Virtual molecular pressure of an oxygen-atom source: a two-site model

What you will establish

An ideal gas of atoms X at partial pressure p_X drives an uptake reaction exactly as strongly as an ideal gas of X₂ at the virtual pressure

p_v = p_X²/K_d.

Here K_d is the equilibrium value of p_X²/p_X2 for X₂ ⇌ 2X, so it has the unit of pressure. If the gas actually available as an alternative is X₂ at pressure p_X2, each mole of X consumed from the atomic source gains the free energy

Γ = (RT/2) ln[p_X²/(K_d p_X2)].

You will derive both statements from a surface with two sites, put numbers in, and then compare with the general argument. X is oxygen, and the surface is a model of ruthenium at 450 K. Gas and surface share this temperature.

Step 1. Choose the smallest surface

Let each site hold at most one atom.

Predict: how many sites are needed to compare an atomic source with a molecular one?

Two. A molecule that dissociates delivers two atoms, and one site cannot accept both. The pair of sites has four states: 00 (empty), 10 and 01 (one atom), 11 (full).

Energies are counted from a free atom at rest. An atom on a site has energy −ε, and two atoms on the pair repel with energy w. The full pair therefore has energy −2ε + w. Each of the four states has statistical weight 1. For surface A the assumed values are ε = 3 eV and w = 0.2 eV. They are parameters of the model, so the coverages below belong to the model and not to real ruthenium.

Step 2. Find the price of a gas particle

Let q be the partition function of one gas particle per unit volume. N identical particles of an ideal gas in a volume V have the partition function Z(N) = (qV)^N/N!.

Predict: by what factor does the weight of the gas change when it gives up one particle?

The factor is

λ = Z(N−1)/Z(N) = N/(qV) = p/(q kT),

where the last form uses pV = NkT. The chemical potential per particle is μ = kT ln λ. Giving up two particles brings the factor N(N−1)/(qV)², which tends to λ² for a large gas.

For the atoms, with mass m and statistical weight g_X,

q_X = g_X/Λ³, Λ = h/√(2πmkT).

For the molecules, with mass 2m and statistical weight g_M,

q_M = g_M z_r z_v e^(D/kT)/Λ_M³, Λ_M = h/√(4πmkT).

D is the energy needed to split a molecule in its lowest level into two atoms at rest. Rotation is treated classically, with a symmetry number of 2. For a bond length r the moment of inertia is J = mr²/2, and

z_r = 4π²JkT/h².

Vibration is harmonic with quantum ħω, counted from its lowest level:

z_v = 1/(1 − e^(−ħω/kT)).

The atomic mass is 16 amu. The remaining gas parameters are assumed: D = 5 eV, r = 0.12 nm, ħω = 0.2 eV, g_X = 9 and g_M = 3. They define a model oxygen gas.

Step 3. Let the gas define K_d

Suppose that atoms and molecules are in equilibrium with each other. Splitting a molecule then costs no free energy, so 2μ_X = μ_M, or λ_X² = λ_M.

Predict: which combination of pressures does this condition fix?

Writing out both sides gives

p_X²/(q_X kT)² = p_X2/(q_M kT),

and therefore

K_d = p_X²/p_X2 = kT q_X²/q_M.

For the model gas at 450 K this is K_d = 6.37 × 10⁻⁴⁶ Pa. The factor e^(−D/kT) inside 1/q_M makes it small.

Step 4. Expose the pair to atoms alone

Take atoms at p_X = 0.1 Pa. Each adsorbed atom contributes a factor x = λ_X e^(ε/kT), and the full pair also carries e^(−w/kT). The weights of the four states are

00: 1
10: x
01: x
11: x² e^(−w/kT)

Their sum is 1 + 2x + x² e^(−w/kT). The ratio of full to empty pairs is

R_X = λ_X² e^((2ε−w)/kT).

With the numbers above, R_X = 2.20 × 10³⁷. Under the atomic source the pair is full far more often than it is empty.

Step 5. Expose the same pair to molecules alone

Now take X₂ at p_X2 = 1 Pa. The surface reaction is X₂ + 00 ⇌ 11.

Predict: which part of R_X changes, and which part stays?

The surface factor stays, because the states 00 and 11 are the same as before. The gas factor changes, because the gas gives up one molecule instead of two atoms:

R_M = λ_M e^((2ε−w)/kT).

The value is R_M = 1.40 × 10⁻⁶. Under this molecular gas the pair is mostly empty.

Step 6. Replace the atoms by a virtual molecular gas

What molecular pressure would make R_M equal to R_X? The surface factor cancels, which leaves λ_M = λ_X². This is the relation of Step 3, with a new reading. The atoms are real, and the molecular pressure is the unknown:

p_v/(q_M kT) = p_X²/(q_X kT)², so p_v = p_X²/K_d.

The value is p_v = 1.57 × 10⁴³ Pa. Inserting it into the molecular formula gives a full-to-empty ratio of 2.20 × 10³⁷, the same as for the atoms.

This pressure is a way to state a chemical potential. It is defined by continuing the ideal-gas formula for μ_M to the value 2μ_X, and no vessel has to hold such a gas.

Predict: what happens to p_v when p_X doubles?

It grows by a factor of 4, because two atoms replace one molecule.

Step 7. Let the surface measure K_d

Call the pressure at which full and empty pairs are equally frequent the threshold. Setting R_X = 1 and R_M = 1 gives

atoms: t_X = q_X kT e^(−(ε−w/2)/kT)
molecules: t_M = q_M kT e^(−(2ε−w)/kT)

Each threshold depends on the surface.

Predict: does t_X²/t_M depend on it too?

Squaring t_X produces the same surface exponential as in t_M. It cancels, and t_X²/t_M = kT q_X²/q_M = K_d. Try this with a second surface B, for which ε = 2.5 eV and w = 0.1 eV are assumed.

Surface | t_X in Pa | t_M in Pa | t_X²/t_M in Pa
A | 2.13 × 10⁻²⁰ | 7.14 × 10⁵ | 6.37 × 10⁻⁴⁶
B | 2.34 × 10⁻¹⁵ | 8.58 × 10¹⁵ | 6.37 × 10⁻⁴⁶

The thresholds differ between the surfaces, while the last column agrees. The conversion from atomic to virtual molecular pressure is thus a property of the gas and the temperature. It needs no knowledge of ε or w.

Step 8. Turn the ratio into a free energy

Filling the pair consumes two atoms. The free energy of the step 00 → 11, per mole of pairs and at equal populations of the two states, is −RT ln R. Changing from molecules to atoms therefore lowers it by RT ln(R_X/R_M).

Predict: how much of this belongs to one mole of atoms?

Half of it:

Γ = (RT/2) ln(R_X/R_M) = (RT/2) ln[p_X²/(K_d p_X2)].

The value is Γ = 186 kJ/mol, or 1.93 eV per atom.

You can also read Γ as work. Compressing half a mole of ideal X₂ isothermally and reversibly from p_X2 to p_v requires (RT/2) ∫ dp/p = (RT/2) ln(p_v/p_X2), which is the same expression.

Where does the gain come from? Write K_d = A e^(−D/kT), where A = 6.34 × 10¹⁰ Pa for the model gas. Per atom,

Γ/N_A = D/2 + (kT/2) ln[p_X²/(A p_X2)].

The first term is half the bond energy, 2.50 eV. The second is −0.572 eV. It is negative here because p_X² is smaller than A p_X2.

Step 9. Check what "same potential" promises

At the threshold, R = 1 for either source. Are the two surfaces then in identical condition?

Predict: compare the mean number of atoms on the pair, then the share of pairs with exactly one atom.

For the atomic source, R_X = 1 means x = e^(w/2kT). The weights are 1, x, x, 1, so the mean number is (2x + 2)/(2 + 2x) = 1. An isolated pair that starts empty and exchanges molecules alone visits 00 and 11 equally often, and its mean number is also 1.

The share of singly occupied pairs differs. For atoms it is x/(1 + x), which is 0.929 on surface A. For the isolated pair under molecules it is 0, because molecules change the number of atoms by two and never reach 10 or 01.

So equal potential means equal drive for a reaction between given states. It does not open a path to states that the source cannot reach. To restore full agreement, let adsorbed atoms hop between the pair and a large bank of other sites in equilibrium with the molecular gas. Equilibrium then sets the chemical potential of an adsorbed atom to μ_M/2. At p_X2 = p_v this equals μ_X, and all four states receive the weights of Step 4.

Step 10. Open both channels together

Suppose atoms and molecules both reach the pair. Unless p_X2 = p_v, they demand different ratios R_X and R_M, and the pair cannot be in equilibrium with both. What does it do in the steady state?

Let an atom arrive at each empty site at rate a. A lone atom leaves at rate d, and each atom of a full pair leaves at rate d′. Molecules fill an empty pair at rate m₊ and leave a full pair at rate m₋. Equilibrium with each source alone requires a²/(d d′) = R_X and m₊/m₋ = R_M.

A singly occupied pair fills with probability a/(a + d) and empties with probability d/(a + d). Eliminating the singly occupied states gives effective atomic rates between 00 and 11:

filling: 2a²/(a + d)
emptying: b = 2d d′/(a + d)

The steady ratio of full to empty pairs is the total filling rate divided by the total emptying rate:

R = [2a²/(a + d) + m₊]/(b + m₋).

Predict: can R exceed both R_X and R_M?

No. Let c = b/(b + m₋) be the share of the total emptying rate that belongs to the atomic path. Since 2a²/(a + d) = b R_X and m₊ = m₋ R_M,

R = c R_X + (1 − c) R_M.

This is a weighted mean, so it lies between the two. Dividing out the common surface factor gives an effective molecular pressure

p_eff = c p_v + (1 − c) p_X2.

The share c follows from the ratio of the atomic to the molecular filling rate, φ = 2a²/[(a + d)m₊]. Since b = φ m₊/R_X, m₋ = m₊/R_M and R_M/R_X = p_X2/p_v,

c = φ p_X2/(p_v + φ p_X2).

With an assumed ratio φ = 10, the share is c = 6.37 × 10⁻⁴³ and the effective pressure is p_eff = 11 Pa. The gain per mole of atoms becomes (RT/2) ln(p_eff/p_X2) = 4.49 kJ/mol, against 186 kJ/mol for the atomic source alone. Here p_v is the higher of the two pressures, so it is the upper bound on p_eff, and recombination through the molecular channel lowers the potential that the surface reaches.

How far must atomic filling outpace molecular filling before the surface feels the full drive of the atoms? The plot shows the gain (RT/2) ln(p_eff/p_X2) against φ, with T = 450 K, p_X = 0.1 Pa and p_X2 = 1 Pa held fixed. Once φ is well above 1, the gain rises by the same amount for each factor of ten in φ, and it levels off at the value for atoms alone only around φ = p_v/p_X2 = 1.57 × 10⁴³.

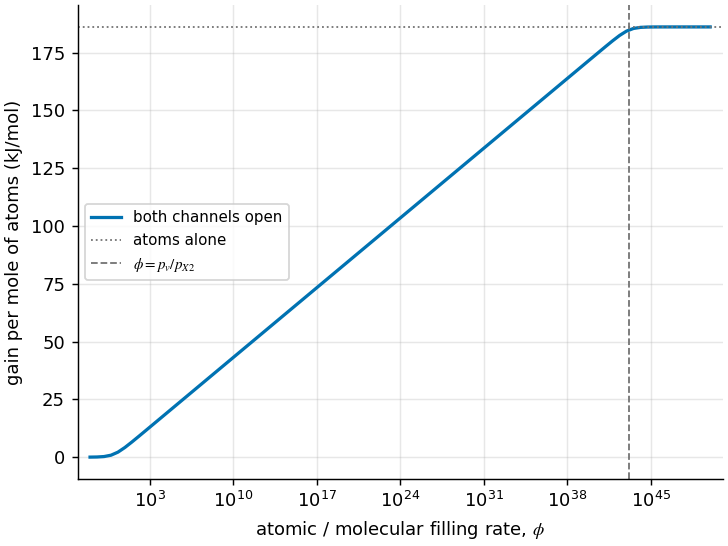

Step 11. Compare with the general statement

Now drop the two sites. Let a solid or surface S take up n atoms in either of two ways:

S + n X → SXₙ
S + (n/2) X₂ → SXₙ

Use molar chemical potentials, and let the initial and final states of the solid be the same in both reactions.

Predict: what survives when you subtract the two reaction free energies?

The terms of S and SXₙ cancel, leaving

ΔG(atoms) − ΔG(molecules) = −n(μ_X − μ_M/2).

For ideal gases with standard pressure p°,

μ_X = μ_X° + RT ln(p_X/p°)
μ_M = μ_M° + RT ln(p_X2/p°).

Equilibrium between the gases gives 2μ_X° − μ_M° = −RT ln(K_d/p°). Substituting,

μ_X − μ_M/2 = (RT/2) ln[p_X²/(K_d p_X2)] = Γ.

The difference vanishes at p_X2 = p_X²/K_d, which is the virtual pressure. The pair of sites is the case n = 2, and it reproduces the general result without a correction. The argument holds equally if SXₙ is a volatile product at a stated partial pressure, because its chemical potential cancels in the same way.

The premises were ideal gases, one common temperature, thermal populations of the internal levels, and identical initial and final states of the solid.

Check yourself

1. Which atomic pressure has the same oxidising potential as the actual X₂ gas at 1 Pa?
Answer: set Γ = 0. Then p_X = √(K_d p_X2) = 2.52 × 10⁻²³ Pa.

2. The atomic pressure doubles while p_X2 stays fixed. How does Γ change?
Answer: it rises by RT ln 2 = 2.59 kJ/mol.

3. The actual molecular pressure doubles while p_X stays fixed. What happens to p_v and Γ?
Answer: p_v is unchanged. Γ falls by (RT/2) ln 2 = 1.30 kJ/mol, because the alternative has become stronger.

4. The repulsion w grows. Which of t_X, t_M, K_d and Γ change?
Answer: both thresholds rise. K_d and Γ stay the same, because w belongs to the surface and cancels from the comparison.